Appendix A. Finite surface exchange in multi-pulse gas-immersion laser doping

A.1 The held-surface dose law

Silicon under phosphorus trichloride gas is melted by N identical laser pulses. The dose law is first derived with the melt surface held at a fixed phosphorus concentration C_s. That assumption is then replaced by a finite rate of exchange with the gas.

The following premises are kept throughout. Each pulse melts the layer 0 < x < d, with x measured inward from the surface, for a time τ, and the time that the melt front spends advancing and retreating is set to zero. In the liquid, phosphorus moves by diffusion with a constant coefficient D and without convection. No phosphorus crosses the bottom at x = d. Freezing leaves the profile as it stands, and nothing moves, enters or leaves between pulses. The layer initially contains no phosphorus.

Each pulse therefore starts from the profile left by the one before, and N pulses act as a single melt of duration t = Nτ. Where N is solved for or differentiated, it is treated as continuous. The dose Q is the integral of the concentration C over the layer. Define

z = x/d,  u = C/C_s,  F = Q/(C_s d),  θ = Dt/d² = N/N_d,  N_d = d²/(Dτ).

The diffusion problem is then

∂u/∂θ = ∂²u/∂z²,  ∂u/∂z = 0 at z = 1,  u = 0 at θ = 0.  (A1)

One condition at z = 0 is still needed, and this is where the assumption enters: a held surface means u(0, θ) = 1. The deficit 1 − u then expands in the modes sin(λ_n z), with λ_n = (n + ½)π and n = 0, 1, 2, … The uniform initial deficit has the coefficients 2/λ_n, and each mode integrates over the layer to 1/λ_n. With the subscript 0 on F and Q marking the held surface,

F₀ = 1 − Σ_n (2/λ_n²) exp(−λ_n²θ).  (A2)

In terms of the odd integers j = 2n + 1 this reads

Q₀ = C_s d {1 − (8/π²) Σ_(j odd) exp[−j²π²DNτ/(4d²)]/j²}.  (A3)

The dose saturates at C_s d. For θ ≪ 1 the profile is that of a half-space, C = C_s erfc[x/(2√(Dt))], whose integral is

Q₀ = 2C_s √(DNτ/π).  (A4)

The assumption thus fixes both the decay rates in (A3) and the √N law (A4). It also demands an inward flux dQ₀/dt = C_s √(D/(πt)), which diverges as t → 0, whereas a gas at finite pressure delivers a finite flux.

A.2 A surface with a finite exchange rate

Let the gas next to the surface be ideal and Maxwellian, with pressure p, temperature T and molecular mass m, and let it keep this state during a pulse. Let a constant fraction η of the impinging PCl₃ molecules give their one phosphorus atom to the melt. The Hertz–Knudsen formula gives the supply

J = ηp/√(2πm k_B T).  (A5)

Let phosphorus leave the melt at the rate hC(0, t) per unit area, with an escape velocity h that is independent of concentration and pressure, and let the surface itself store no phosphorus. The flux balance at x = 0 is

−D ∂C/∂x = J − hC = h(C_s − C),  C_s = J/h.  (A6)

Here C_s has acquired a definition: it is the concentration at which supply and escape cancel. In reduced form (A6) becomes

u − ε ∂u/∂z = 1 at z = 0,  ε = ℓ/d,  ℓ = D/h = DC_s/J.  (A7)

The tangent to the profile at the surface reaches C_s at a distance ℓ outside the melt. The held surface is the limit ε → 0 at fixed C_s, so ε is the parameter in which the correction is expanded.

Integrating (A1) over the layer and using (A7) gives dF/dθ = [1 − u(0, θ)]/ε. The surface concentration therefore follows from the dose curve:

C(0, t)/C_s = 1 − ε dF/dθ.  (A8)

As long as the dose grows, the surface lies below C_s. Since the escape flux cannot be negative, the dose also obeys Q ≤ JNτ. The law (A4) violates this bound for N < 4N_×/π, where

N_× = ℓ²/(Dτ) = ε²N_d

is the number of pulses at which the diffusion length √(Dt) equals ℓ.

A.3 Solution for any ε

The modes of 1 − u that satisfy the bottom condition are cos[μ(1 − z)]. The surface condition requires cos μ = εμ sin μ, which is equivalent to

μ_n + arctan(εμ_n) = λ_n.  (A9)

The left side increases with μ_n, so there is one root for each n, and it lies between nπ and λ_n. Every mode thus decays more slowly than its held-surface counterpart.

The modes are orthogonal by Sturm–Liouville theory. The weight A_n of a mode in the dose is the square of its integral, (sin μ_n/μ_n)², divided by the integral of its square, ½[1 + sin μ_n cos μ_n/μ_n]. The surface condition gives sin²μ_n = 1/(1 + ε²μ_n²) and sin μ_n cos μ_n = εμ_n/(1 + ε²μ_n²). Hence

F = 1 − Σ_n A_n exp(−μ_n²θ),  A_n = 2/[μ_n²(1 + ε + ε²μ_n²)].  (A10)

At ε = 0 this is (A2). For any finite ε all the μ_n are positive and F → 1. At a given C_s, finite exchange therefore leaves the saturation dose C_s d unchanged and alters the approach to it.

A.4 The first correction

Expanding the arctangent in (A9) gives

μ_n = λ_n/(1 + ε) + ε³λ_n³/3 + O(ε⁴).  (A11)

To first order, μ_n² = λ_n²(1 − 2ε). The weight becomes A_n = (2/λ_n²)(1 + ε), since the factor 1/μ_n² contributes +2ε and the bracket in (A10) contributes −ε. The exponential becomes exp(−λ_n²θ)(1 + 2ελ_n²θ). At fixed θ > 0 the series may be differentiated term by term with respect to ε, because μ_n > nπ supplies a Gaussian cutoff in n that is independent of ε. Collecting the terms linear in ε,

F = F₀ − εG(θ) + O(ε²),  G(θ) = Σ_n (2/λ_n² + 4θ) exp(−λ_n²θ).  (A12)

In dimensional form the first correction to (A3) is

Q − Q₀ ≈ −C_s ℓ Σ_(j odd) [8/(π²j²) + 4DNτ/d²] exp[−j²π²DNτ/(4d²)].  (A13)

Every term of the sum is positive, so the correction lowers the dose. Comparison with (A2) shows that G can be obtained from the uncorrected curve:

G = 1 − F₀ + 2θ dF₀/dθ.  (A14)

In the early regime F₀ = 2√(θ/π), the last two terms cancel and G = 1. The first correction is there a constant loss of dose, C_s ℓ. At late times G tends to zero, in agreement with the unchanged saturation dose.

The expansion used ε ≪ 1 and two further conditions. The modes that survive at time θ have λ_n up to about 1/√θ, and expanding their arctangents requires ε/√θ ≪ 1, that is, N ≫ N_×. Linearising the exponential of the slowest mode requires 2ελ₀²θ ≪ 1. The next two sections treat the ranges that these conditions exclude.

A.5 The first pulses

Take the Laplace transform in θ, with variable s = q², and mark it by a tilde. The solution of (A1) and (A7) is

ũ = cosh[q(1 − z)]/[q²(cosh q + εq sinh q)],

and its integral over the layer is

F̃ = tanh q/[q³(1 + εq tanh q)].  (A15)

The function tanh q differs from 1 by a series in exp(−2q), whose terms carry a factor exp(−1/θ) or smaller after inversion. For θ ≪ 1 it may thus be replaced by 1, which leaves

F̃ = 1/q³ − ε/q² + ε/[q(q + 1/ε)].

Inverting the three terms, with y = √θ/ε = √(N/N_×), gives

Q = C_s ℓ [2y/√π − 1 + exp(y²) erfc y].  (A16)

The first term is (A4). The shortfall Q₀ − Q is C_s ℓ [1 − exp(y²) erfc y], which is less than the first-order value C_s ℓ. The two limits of (A16) are

Q = JNτ [1 − 4y/(3√π) + …]  for y ≪ 1,  (A17)

Q = 2C_s √(DNτ/π) − C_s ℓ + C_s ℓ²/√(πDNτ) − …  for y ≫ 1.  (A18)

The dose therefore starts in proportion to N, at a rate set by the gas supply and independent of D. The √N law is confined to the window N_× ≪ N ≪ N_d, whose ends are in the ratio 1/ε². Within it, the first correction relative to (A4) is −(√π/2)√(N_×/N). Its magnitude falls to a tolerance δ at

N_δ = πN_×/(4δ²).  (A19)

A.6 The approach to saturation

At late times the slowest mode dominates (A10), and 1 − F = A₀ exp(−N/N_e) with N_e = N_d/μ₀². By (A11),

N_e ≈ 4(d + ℓ)²/(π²Dτ),  (A20)

with a relative error of order ε³. The melt relaxes like a held-surface layer that is deeper by ℓ, although its capacity remains C_s d. The held-surface value is N_e0 = 4d²/(π²Dτ).

A fraction f of the saturation dose, taken close enough to 1 for the slowest mode to dominate, is reached after

N_f = N_e ln[A₀/(1 − f)]  (A21)

pulses. Inserting the first-order forms of μ₀² and A₀ gives

N_f ≈ (1 + 2ε)N_f0 + εN_e0,  N_f0 = N_e0 ln[8/(π²(1 − f))].  (A22)

A measure of the whole curve is the mean filling number N_m, defined as the integral of 1 − F over N from zero to infinity. It equals N_d times the limit of 1/q² − F̃ as q → 0. Since (A15) gives q²F̃ = 1 − (1/3 + ε)q² + O(q⁴),

N_m = N_d (1/3 + ε) = d²/(3Dτ) + d/(hτ).  (A23)

The diffusion time and the exchange time add. For this quantity the first correction, a relative increase of 3ε, is the complete correction at any ε.

A.7 Size of the correction for a phosphorus-doped contact

Take PCl₃ of molecular mass 137.3 amu at p = 10000 Pa and T = 300 K. The molten contact is a model with the assumed parameters d = 200 nm, τ = 50 ns, D = 2 × 10⁻⁴ cm²/s and η = 0.25, and with an assumed balance concentration C_s = 5 × 10¹⁹ cm⁻³ at this pressure. The results below belong to this model.

Equation (A5) gives J = 3.25 × 10²¹ cm⁻² s⁻¹, so that h = 64.9 cm/s, ℓ = 30.8 nm and ε = 0.154. The saturation dose is C_s d = 1.00 × 10¹⁵ cm⁻², and the scale of the first correction is C_s ℓ = 1.54 × 10¹⁴ cm⁻². The characteristic pulse numbers are N_× = 0.949 and N_d = 40.

The table compares the held-surface dose (A2), the first-order dose (A12) and the full solution (A10), each as a fraction of C_s d. It also lists the shortfall 1 − F/F₀, the surface concentration from (A8), and the local growth exponent ν = d ln Q/d ln N of the full solution.

N     F₀     F₀ − εG     F     shortfall (%)     C(0)/C_s     ν
1     0.178     0.024     0.089     50.0     0.580     0.77
4     0.357     0.203     0.241     32.4     0.750     0.67
10     0.562     0.411     0.435     22.6     0.836     0.61
40     0.931     0.868     0.860     7.6     0.960     0.30
100     0.998     0.995     0.991     0.7     0.998     0.04

For the first pulse the held-surface law gives 1.78 × 10¹⁴ cm⁻², more than the Jτ = 1.62 × 10¹⁴ cm⁻² that the gas supplies. Equation (A16) gives 8.91 × 10¹³ cm⁻², about half the held-surface value. Here ε/√θ = 0.974, so this pulse lies outside the range of the first-order formula.

At N = 10 the two expansion parameters are ε/√θ = 0.31 and 2ελ₀²θ = 0.19. The first correction lowers the dose by 26.9%, against 22.6% in the full solution. At N = 40 the corresponding figures are 6.7% and 7.6%. The first-order formula overstates the shortfall in the first three rows and understates it in the last two.

Over what range of pulse numbers does the first correction describe the dose? The plot shows the held-surface dose (A2), the first-order dose (A12) and the full solution (A10) against $N$, at fixed ε = 0.154 and $N_d$ = 40. Near $N_\times$ = 0.949 the constant loss $C_s \ell$ removes far too much, and for still smaller $N$ it makes the first-order dose negative; for $N \gg N_\times$ the first-order curve runs close to the full solution, and all three curves saturate at $C_s d$.

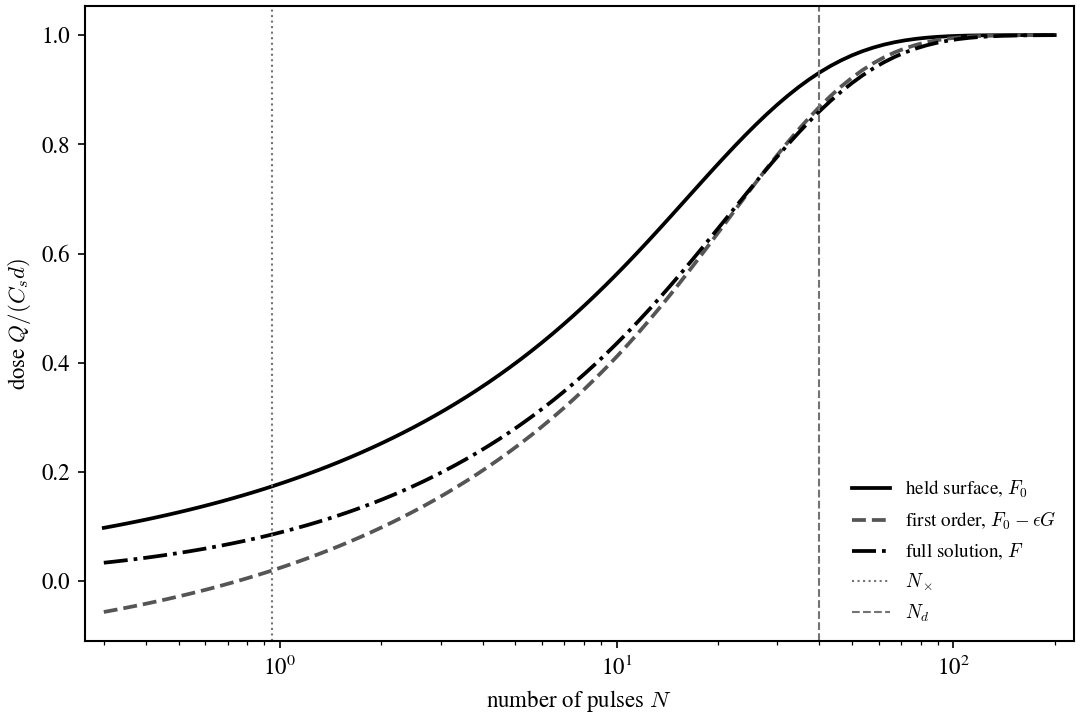

The exponent ν exceeds ½ in the first three rows and is below ½ in the last two. For a tolerance δ = 0.1, (A19) gives N_δ = 75, which exceeds N_d. The layer thus leaves the half-space regime before the first correction to the √N law has fallen to that tolerance.

The relaxation number rises from N_e0 = 16.2 to N_e = 21.5, for which (A20) gives 21.6. Reaching the fraction f = 0.9 of saturation takes 33.9 pulses with a held surface, 46.9 by the first-order formula (A22) and 47.2 by (A21), each to be rounded up to a whole pulse. The mean filling number rises from 13.3 to 19.5, an increase of 46%.

Raising the gas pressure does not reduce these relative corrections under the exchange law (A6). Both J and C_s are proportional to p, so every dose scales with p while ε = D/(hd) stays fixed. Longer pulses lower N_× and N_d in the same proportion and also leave ε unchanged. The window of the √N law widens, and the relative correction to the filling time shrinks, when hd/D is increased.